# Appendix A. Continuous-wave transmission limited by free-carrier absorption

## Model and statement of the result

A monochromatic wave of angular frequency $\omega$ and vacuum wavelength $\lambda=2\pi c/\omega$ travels in the $+z$ direction through a uniform strip waveguide occupying $0\le z\le L$. The mode is represented by a single area $A_{\rm eff}$, over which light and carriers are taken to be uniform, so that a guided power $P$ corresponds to the cycle-averaged intensity $I=P/A_{\rm eff}$. The input $I_0=I(0)>0$ and the output $I(L)$ are values inside the guide, the ends do not reflect, and the transmission is $T=I(L)/I_0$. SI units are used, and all loss coefficients refer to intensity.

The photon energy and the band gap $E_g$ are taken to satisfy $\hbar\omega<E_g<2\hbar\omega$, so that two photons carry enough energy to create an electron–hole pair and one photon does not. For silicon the compiled value of the gap at room temperature is $E_g$ = 1.12 eV (listed by Wing 2021). At $\lambda$ = 2000 nm one photon carries 0.620 eV and two carry 1.24 eV, so a silicon strip meets the condition at this wavelength.

Four positive constants describe the guide.

- The linear loss coefficient $a$ accounts for scattering and for absorption that creates no carriers.
- The two-photon coefficient $b$ is defined so that two-photon absorption removes the power $bI^2$ per unit volume.
- The cross-section $\sigma$ is the sum of the absorption cross-sections of one electron and one hole, so that a density $N$ of pairs adds $\sigma N$ to the loss coefficient.
- The lifetime $\tau$ is the mean time for which a pair remains in the mode, whether it is removed by recombination or by transport across the strip.

Electrons and holes have the same density $N(z)$, which vanishes in the dark. They do not move along $z$, and the light that they absorb creates no further pairs.

The *full model* contains linear, two-photon and free-carrier loss. The *reduced model* describes the regime in which carriers dominate the nonlinear loss: it keeps two-photon absorption as the source of carriers and omits it as a direct loss of light. The result to be derived is that the reduced model transmits

$$
I(L)=\frac{I_0\,e^{-aL}}{\sqrt{1+\dfrac{KI_0^2}{a}\left(1-e^{-2aL}\right)}},\qquad K=\frac{\sigma\tau b}{2\hbar\omega},\tag{A1}
$$

and that in the full model the local carrier loss exceeds the local two-photon loss at intensities above

$$
I_\times=\frac{b}{K}=\frac{2\hbar\omega}{\sigma\tau}.\tag{A2}
$$

The first derivation counts photons and carriers in a thin slice and linearises the resulting differential equation. The second starts from the wave equation, obtains a self-consistent integral equation and sums its perturbation series to all orders. Neither uses a result of the other.

## First derivation: particle balance and a linearising substitution

### Balance of photons and carriers

The photon flux density is $I/\hbar\omega$. Per unit volume and time, linear loss removes $aI/\hbar\omega$ photons, two-photon absorption removes $bI^2/\hbar\omega$, and the carriers remove $\sigma NI/\hbar\omega$. In the steady state the flux entering a slice of thickness $dz$ equals the flux leaving it plus the number of photons removed within it per unit area and time. Multiplication of this balance by $\hbar\omega/dz$ gives

$$
\frac{dI}{dz}=-aI-bI^2-\sigma NI.\tag{A3}
$$

Each two-photon event removes two photons and creates one pair, so the generation rate of pairs is half the corresponding photon loss rate. With pairs removed at the constant rate $1/\tau$, their density obeys

$$
\frac{\partial N}{\partial t}=\frac{bI^2}{2\hbar\omega}-\frac{N}{\tau}.\tag{A4}
$$

Under continuous illumination the steady state has $\partial N/\partial t=0$, and therefore

$$
N=\frac{\tau bI^2}{2\hbar\omega},\qquad \sigma N=KI^2.\tag{A5}
$$

Insertion into Eq. (A3) eliminates the carriers and leaves the propagation equation of the full model,

$$
\frac{dI}{dz}=-aI-bI^2-KI^3.\tag{A6}
$$

The carrier term is cubic because the density of absorbers is quadratic in the intensity and each absorber takes a power proportional to the intensity.

### The crossover

A pair exposed to the flux $I/\hbar\omega$ absorbs on average $\sigma\tau I/\hbar\omega$ photons during its life, whereas its creation took two photons. The ratio of the two nonlinear losses is the ratio of these two numbers:

$$
\frac{KI^3}{bI^2}=\frac{\sigma\tau I}{2\hbar\omega}=\frac{I}{I_\times}.\tag{A7}
$$

Carrier loss therefore overtakes two-photon loss when a pair absorbs more than two photons in its lifetime, which is Eq. (A2). The coefficient $b$ cancels because both losses are proportional to the rate at which pairs are created.

The total nonlinear loss in Eq. (A6) can be written $KI^3(1+I_\times/I)$. The reduced model replaces the bracket by 1, its limit for $I/I_\times\to\infty$, and reads

$$
\frac{dI}{dz}=-aI-KI^3.\tag{A8}
$$

### Linearisation

Equation (A8) is a Bernoulli equation. Its solution decreases from $I_0$, so the local loss coefficient $a+KI^2$ does not exceed $a+KI_0^2$. Hence $I(z)\ge I_0\exp[-(a+KI_0^2)z]>0$, and the variable $u=1/I^2$ is finite along the whole guide. Its derivative is

$$
\frac{du}{dz}=-\frac{2}{I^3}\frac{dI}{dz}=2\left(\frac{a}{I^2}+K\right)=2\left(au+K\right).\tag{A9}
$$

This equation is linear. Multiplication by the integrating factor $e^{-2az}$ turns it into

$$
\frac{d}{dz}\left(u\,e^{-2az}\right)=2e^{-2az}K,
$$

and integration from $0$ to $L$ with $u(0)=1/I_0^2$ gives

$$
\frac{e^{-2aL}}{I(L)^2}-\frac{1}{I_0^2}=\frac{K}{a}\left(1-e^{-2aL}\right).\tag{A10}
$$

Moving $1/I_0^2$ to the right and multiplying by $I_0^2$ yields

$$
\frac{I_0^2\,e^{-2aL}}{I(L)^2}=1+\frac{KI_0^2}{a}\left(1-e^{-2aL}\right).
$$

The positive root for $I(L)$ is Eq. (A1), which completes the first derivation.

### Consequences of the linear form

Multiplication of Eq. (A10) by $e^{2aL}$ separates the dependence on the input from a term that belongs to the guide:

$$
\frac{1}{I(L)^2}=\frac{e^{2aL}}{I_0^2}+\frac{1}{I_{\max}^2},\qquad I_{\max}=\sqrt{\frac{a}{K\left(e^{2aL}-1\right)}}.\tag{A11}
$$

The output thus rises monotonically with the input. It follows the linear law $I_0e^{-aL}$ as $I_0\to0$ and approaches the ceiling $I_{\max}$ from below as $I_0\to\infty$. The ceiling scales as $(\sigma\tau b)^{-1/2}$, so doubling it at fixed $a$, $L$ and $\omega$ requires a fourfold reduction of the product $\sigma\tau b$. For $a\to0$ the ratio $(1-e^{-2aL})/(2aL)$ tends to 1, and Eq. (A1) becomes $I(L)=I_0/\sqrt{1+2KI_0^2L}$.

Because the intensity falls along the guide, the profile of the reduced model lies above the crossover everywhere if $I(L)>I_\times$. By Eq. (A11) this is equivalent to the pair of conditions

$$
I_{\max}>I_\times,\qquad I_0>\frac{I_\times\,e^{aL}}{\sqrt{1-I_\times^2/I_{\max}^2}}.\tag{A12}
$$

## Second derivation: wave equation and summation to all orders

### Field and permittivity

Write the electric field as the real part of $F(z)\,e^{i(\beta z-\omega t)}$, with $\beta=n\omega/c$ and a real background index $n$. The intensity is $I=\tfrac{1}{2}nc\varepsilon_0|F|^2$. The relative permittivity is $n^2+\delta\varepsilon(z)$, where $\delta\varepsilon$ contains all losses and all changes induced by the light. With the time factor $e^{-i\omega t}$, a positive imaginary part of $\delta\varepsilon$ means absorption. The scalar Helmholtz equation for the field becomes

$$
\frac{d^2F}{dz^2}+2i\beta\frac{dF}{dz}+\frac{\omega^2}{c^2}\,\delta\varepsilon\,F=0.
$$

We take $|\delta\varepsilon|\ll n^2$ and an envelope that varies slowly over a wavelength, and drop the second derivative. For whatever profile $\delta\varepsilon(z)$ is established in the steady state, the field is then

$$
F(z)=F(0)\exp\left[\frac{i\omega}{2nc}\int_0^z\delta\varepsilon(z')\,dz'\right].\tag{A13}
$$

The squared modulus of this expression does not contain the real part of $\delta\varepsilon$:

$$
I(z)=I_0\exp\left[-\frac{\omega}{nc}\int_0^z\operatorname{Im}\delta\varepsilon(z')\,dz'\right].\tag{A14}
$$

The perturbation is taken as the sum

$$
\delta\varepsilon=\delta\varepsilon_{\rm R}+i\eta+i\chi|F|^2+\delta\varepsilon_{\rm c}.
$$

Here $\delta\varepsilon_{\rm R}$ is real and includes the Kerr effect, the positive constants $\eta$ and $\chi$ describe linear and two-photon loss, and $\delta\varepsilon_{\rm c}$ is due to the carriers. By Eq. (A14) the second and third terms contribute $a$ and $bI$ to the loss coefficient, with

$$
a=\frac{\omega\eta}{nc},\qquad b=\frac{2\omega\chi}{n^2c^2\varepsilon_0}.
$$

### Response of the carriers

Each species $s$, electron or hole, is treated as a Drude particle of charge $q_s=\pm e$, mass $m_s$ and momentum relaxation rate $\gamma_s$. The equation of motion $m_s(\dot v_s+\gamma_sv_s)=q_sE$ gives the velocity amplitude $q_sF/[m_s(\gamma_s-i\omega)]$. A current density of amplitude $J$ contributes $iJ/(\varepsilon_0\omega F)$ to the relative permittivity, so that

$$
\delta\varepsilon_{\rm c}=-\frac{Ne^2}{\varepsilon_0\omega}\sum_s\frac{1}{m_s(\omega+i\gamma_s)}.
$$

The corresponding loss coefficient $(\omega/nc)\operatorname{Im}\delta\varepsilon_{\rm c}$ is proportional to $N$, and the constant of proportionality is the cross-section

$$
\sigma=\frac{e^2}{nc\varepsilon_0}\sum_s\frac{\gamma_s}{m_s(\omega^2+\gamma_s^2)}\;\simeq\;\frac{e^2\lambda^2}{4\pi^2nc^3\varepsilon_0}\sum_s\frac{\gamma_s}{m_s}.\tag{A15}
$$

The last form is the leading order in $\gamma_s/\omega$. At fixed $n$, $m_s$ and $\gamma_s$ it makes the cross-section grow as $\lambda^2$.

The carrier density follows from the work done by the field. The two-photon part of the permittivity dissipates the mean power $\tfrac{1}{2}\omega\varepsilon_0\chi|F|^4=bI^2$ per unit volume, and each energy $2\hbar\omega$ dissipated in this way leaves one pair. Let $S(t)$ be the probability that a pair is still in the mode a time $t$ after its creation, independently of the other pairs. The integral of $S$ over all positive times is the mean lifetime $\tau$. Adding the survivors from all earlier times gives

$$
N(z)=\frac{bI(z)^2}{2\hbar\omega}\int_0^\infty S(t)\,dt=\frac{\tau b}{2\hbar\omega}\,I(z)^2.
$$

With $K$ defined as in Eq. (A1), Eq. (A14) becomes a condition of self-consistency for the whole intensity profile:

$$
I(z)=I_0\exp\left[-az-b\int_0^zI\,dz'-K\int_0^zI^2\,dz'\right].\tag{A16}
$$

The two integrands $bI$ and $KI^2$ are equal at $I=b/K$, and the carrier term is the larger above that intensity. This establishes Eq. (A2). The reduced model is obtained by omitting the first of the two integrals.

### An integral equation without parameters

Remove the linear attenuation by defining $y=(Ie^{az}/I_0)^2$. The square of Eq. (A16), in the reduced model, is then

$$
y(z)=\exp\left[-2KI_0^2\int_0^ze^{-2az'}\,y(z')\,dz'\right].
$$

The weight under the integral is absorbed in the dimensionless coordinate

$$
x(z)=2KI_0^2\int_0^ze^{-2az'}dz'=\frac{KI_0^2}{a}\left(1-e^{-2az}\right),\tag{A17}
$$

which increases strictly with $z$ and can therefore replace it. The result is

$$
y(x)=\exp\left[-\int_0^xy(x')\,dx'\right].\tag{A18}
$$

All properties of the guide and the input intensity now enter through the end point $x_L=x(L)$.

### The perturbation series

Since $x$ is proportional to $K$, an expansion in $x$ is an expansion in the strength of the carrier absorption. Put $y=\sum_{p\ge0}c_p(-x)^p$, where $c_0=1$ because $y(0)=1$. Term-by-term integration gives the exponent of Eq. (A18) as $\sum_{k\ge1}c_{k-1}(-x)^k/k$. The exponential of this sum is a product of exponentials, each of which has its own power series:

$$
\sum_{p\ge0}c_p(-x)^p=\prod_{k\ge1}\;\sum_{r_k\ge0}\frac{1}{r_k!}\left[\frac{c_{k-1}(-x)^k}{k}\right]^{r_k}.
$$

Comparison of the coefficients of $(-x)^p$ gives

$$
c_p=\sum_{r_1+2r_2+\dots+pr_p=p}\;\prod_{k=1}^{p}\frac{c_{k-1}^{\,r_k}}{k^{r_k}\,r_k!}.\tag{A19}
$$

The right side contains $c_0,\dots,c_{p-1}$, so each order is fixed by the lower ones. The first three are

$$
c_1=c_0=1,\qquad c_2=\frac{c_0^2}{2}+\frac{c_1}{2}=1,\qquad c_3=\frac{c_0^3}{6}+\frac{c_0c_1}{2}+\frac{c_2}{3}=1.
$$

To reach all orders, suppose that $c_0=\dots=c_{p-1}=1$. By Cauchy's formula for cycle types, the number of permutations of $p$ objects that have $r_k$ cycles of length $k$, for each $k$, is $p!/\prod_kk^{r_k}r_k!$. Each term of Eq. (A19) is therefore the fraction of all permutations that have one particular cycle type. Every permutation has one cycle type and the sum runs over all types, so the fractions add up to 1. Thus $c_p=1$, and by induction all coefficients equal 1. The series is geometric, and for $x<1$ its sum is

$$
y(x)=\frac{1}{1+x}.\tag{A20}
$$

### Extension to strong absorption

The series diverges for $x\ge1$, so Eq. (A20) needs a separate proof there. For any $x\ge0$ the integral of $1/(1+x')$ from $0$ to $x$ is $\ln(1+x)$, and $\exp[-\ln(1+x)]=1/(1+x)$. The summed form therefore satisfies Eq. (A18) on the whole positive axis.

It remains to exclude a second solution. Any real continuous solution of Eq. (A18) is positive, being an exponential, and hence does not exceed 1. Let $y_1$ and $y_2$ be two such solutions and put $\Delta=|y_1-y_2|$, so that $\Delta\le1$. The inequality $|e^{-v}-e^{-w}|\le|v-w|$ for $v,w\ge0$ gives

$$
\Delta(x)\le\int_0^x\Delta(x')\,dx'.
$$

Starting from $\Delta\le1$ and applying this inequality $p$ times yields $\Delta(x)\le x^p/p!$. The bound tends to zero as $p\to\infty$ at every fixed $x$, so the two solutions coincide.

Returning to the intensity, we have $I(L)=I_0e^{-aL}\sqrt{y(x_L)}=I_0e^{-aL}/\sqrt{1+x_L}$. With $x_L$ from Eq. (A17) this is Eq. (A1), which completes the second derivation.

### Carrier content and phase

The exponent of Eq. (A18) is twice the optical depth of the carriers. The number of pairs per unit area of the cross-section is accordingly

$$
\int_0^LN\,dz=\frac{\ln(1+x_L)}{2\sigma},\tag{A21}
$$

which grows logarithmically with the input at large $x_L$. The ratio $\mu=-\operatorname{Re}\delta\varepsilon_{\rm c}/\operatorname{Im}\delta\varepsilon_{\rm c}$ is independent of $N$. By Eq. (A13) the carriers therefore add the phase $-\tfrac{1}{2}\mu\sigma\int_0^LN\,dz=-\tfrac{1}{4}\mu\ln(1+x_L)$ to the transmitted field.

## What each route assumes

### Premises common to both routes

1. The light and the carriers are in a steady state, and a single forward wave at a single frequency carries the power.
2. One fixed area describes the transverse distribution of both light and carriers.
3. The coefficients $a$, $b$, $\sigma$ and $\tau$ are independent of position, intensity and carrier density, and the temperature is held fixed.
4. Two-photon absorption is the sole source of carriers, with one pair created for every two photons absorbed.
5. The density at a given $z$ is set by the intensity at the same $z$.
6. The direct two-photon loss is omitted from the propagation.

The crossover, Eq. (A2), rests on premises 1 to 5. The transmission formula, Eq. (A1), uses premise 6 in addition.

### Premises of the first route

The first route takes the photon balance, Eq. (A3), as its starting point. It assumes that the three loss rates are local and additive, and it introduces no field, phase or refractive index. The cross-section is a given constant, so the argument holds for any absorption mechanism whose loss coefficient is proportional to $N$. The carrier kinetics are those of Eq. (A4), with one removal rate for all pairs.

Mathematically, the route needs a differentiable, positive intensity and a loss made of one linear term and one pure power. Premise 6 supplies the second condition: if the two-photon loss is kept, the right side of Eq. (A9) acquires the nonlinear term $2b\sqrt u$. No expansion in the input intensity is made.

### Premises of the second route

The second route derives the attenuation law from a scalar wave equation. It assumes a local permittivity with $|\delta\varepsilon|\ll n^2$ and a slowly varying envelope. Within these premises it shows that the Kerr effect and carrier refraction change the phase and leave the transmitted intensity unchanged, because they are absent from Eq. (A14).

The Drude equation of motion is used to obtain Eq. (A15), and the $\lambda^2$ law further assumes $\gamma_s\ll\omega$ with constant $n$, $m_s$ and $\gamma_s$. The later steps use no more than the proportionality of $\delta\varepsilon_{\rm c}$ to $N$. The premise on the kinetics is weaker than in the first route, since any survival probability with a finite mean is admitted, and Eq. (A4) corresponds to the special case $S(t)=e^{-t/\tau}$. Mathematically, the series requires $x_L<1$, and the substitution and uniqueness arguments remove this restriction for continuous profiles.

### A bound on the term that both routes omit

The effect of premise 6 can be bounded within the full model. Let $I_{\rm f}(z)$ solve Eq. (A6) with the input $I_0$, and let $I(z)$ denote Eq. (A1) for a guide of arbitrary length $z$. Separation of variables in Eq. (A6) determines the full output through

$$
L=\int_{I_{\rm f}(L)}^{I_0}\frac{dI'}{aI'+bI'^2+KI'^3}.\tag{A22}
$$

Define $\ell(z)$ as the length that the reduced model needs to bring the intensity down to $I_{\rm f}(z)$, so that $I(\ell(z))=I_{\rm f}(z)$ and $\ell(0)=0$. Differentiating this relation and using Eqs. (A6) and (A8) gives

$$
\frac{d\ell}{dz}=1+\frac{bI_{\rm f}}{a+KI_{\rm f}^2}.
$$

The fraction is positive. By the inequality of the arithmetic and geometric means, $a+KI_{\rm f}^2\ge2\sqrt{aK}\,I_{\rm f}$, so the fraction does not exceed

$$
\rho=\frac{b}{2\sqrt{aK}}=\frac{1}{2}\sqrt{\frac{bI_\times}{a}}.
$$

It follows that $L\le\ell(L)\le(1+\rho)L$. Since $I(z)$ decreases with $z$,

$$
I\big((1+\rho)L\big)\le I_{\rm f}(L)\le I(L).\tag{A23}
$$

Restoring the two-photon loss thus costs no more than lengthening the guide by the fraction $\rho$. The fraction in $d\ell/dz$ is also smaller than $I_\times/I_{\rm f}(z)$, so $\rho$ may be replaced by $I_\times/I_{\rm f}(L)$ when the latter is smaller. This second bound expresses the condition that carriers dominate the nonlinear loss along the whole guide.

For $z\ge L$ the reduced profile lies below $I_{\max}$, and its local loss coefficient is less than $a+KI_{\max}^2=a/(1-e^{-2aL})$. Applying this estimate over the extra length $\rho L$ gives a bound that is independent of the input:

$$
\exp\left[-\frac{\rho\,aL}{1-e^{-2aL}}\right]\le\frac{I_{\rm f}(L)}{I(L)}\le1.\tag{A24}
$$

### The premises applied to a model strip at 2000 nm

Consider a model of a silicon strip of length $L$ = 2 cm with the assumed parameters $a$ = 0.2 cm⁻¹, $b$ = 0.3 cm/GW, $\tau$ = 5 ns and $A_{\rm eff}$ = 0.2 µm². The cross-section is assumed to be 1.5 × 10⁻¹⁷ cm² at 1550 nm and to follow the $\lambda^2$ law of Eq. (A15), which gives the larger value $\sigma$ = 2.50 × 10⁻¹⁷ cm² at 2000 nm. All the results below belong to this model.

Equation (A2) gives $I_\times$ = 1.59 MW/cm², or a guided power of 3.18 mW. At fixed lifetime the crossover scales as $\lambda^{-3}$, with one power from the photon energy and two from the cross-section, so it is 0.465 times its value at 1550 nm. The cubic loss coefficient is $K$ = 1.89 × 10⁻¹⁶ cm³/W², and the ceiling on the output power is $I_{\max}A_{\rm eff}$ = 58.8 mW. By Eq. (A12), the profile of the reduced model stays above the crossover for input powers greater than 4.75 mW.

The parameter of the bound is $\rho$ = 0.0244. The table compares Eq. (A1) with the full model, obtained by solving Eq. (A22) numerically, and with the lower bound of Eq. (A23).

| Input power (mW) | $I_0/I_\times$ | $x_L$ | $T$, Eq. (A1) | $T$, full model | $T$, lower bound |
|---|---|---|---|---|---|
| 2 | 0.629 | 5.19 × 10⁻⁴ | 0.6701 | 0.6698 | 0.6636 |
| 20 | 6.29 | 0.0519 | 0.6536 | 0.6505 | 0.6470 |
| 60 | 18.9 | 0.467 | 0.5534 | 0.5472 | 0.5466 |
| 200 | 62.9 | 5.19 | 0.2694 | 0.2653 | 0.2650 |

In the first row the input is below the crossover, but the two nonlinear losses together are less than a hundredth of the linear loss, and the transmission is close to $e^{-aL}$ = 0.6703. In the last row $x_L>1$, so the second route relies there on its extension beyond the radius of convergence. In that row the output of the full model lies 1.50 % below Eq. (A1), and Eq. (A24) limits this shortfall to 1.76 % at any input power.

Compared with the linear law $I_0e^{-aL}$, the output of Eq. (A1), plotted as guided power for the same strip with $L$ = 2 cm at 2000 nm, falls behind as the input rises and levels off at the ceiling of 58.8 mW. The bend lies near $x_L=1$, at an input of 87.8 mW, far above the crossover at 3.18 mW. The points are the four full-model results of the table, which follow the reduced curve on both sides of the bend.

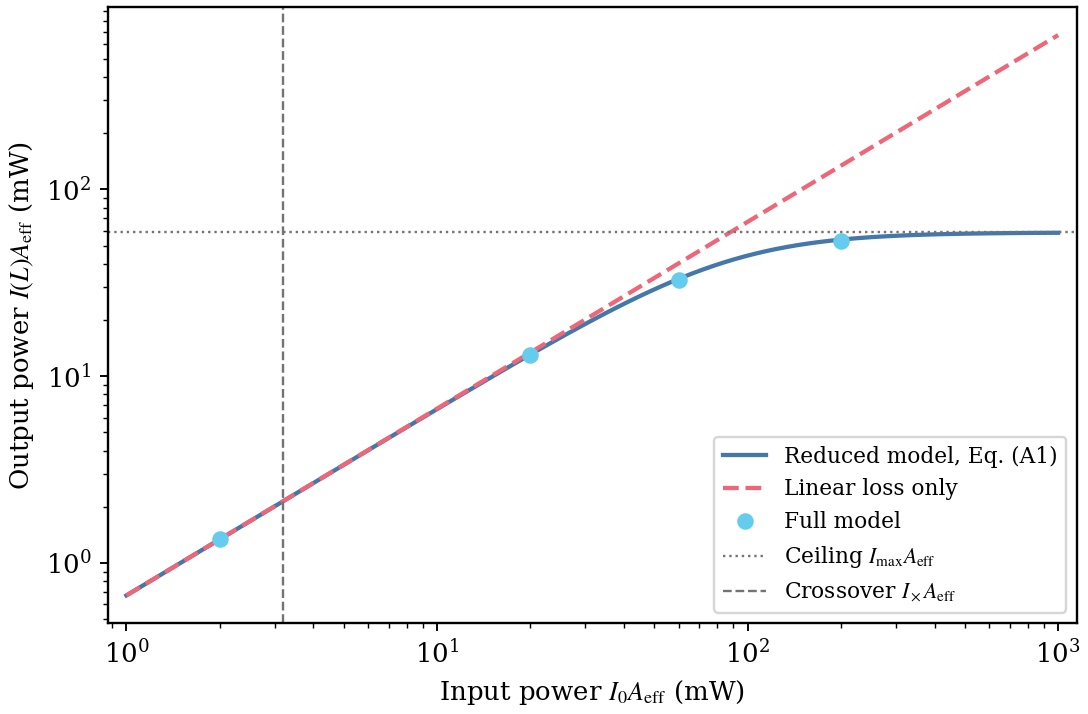

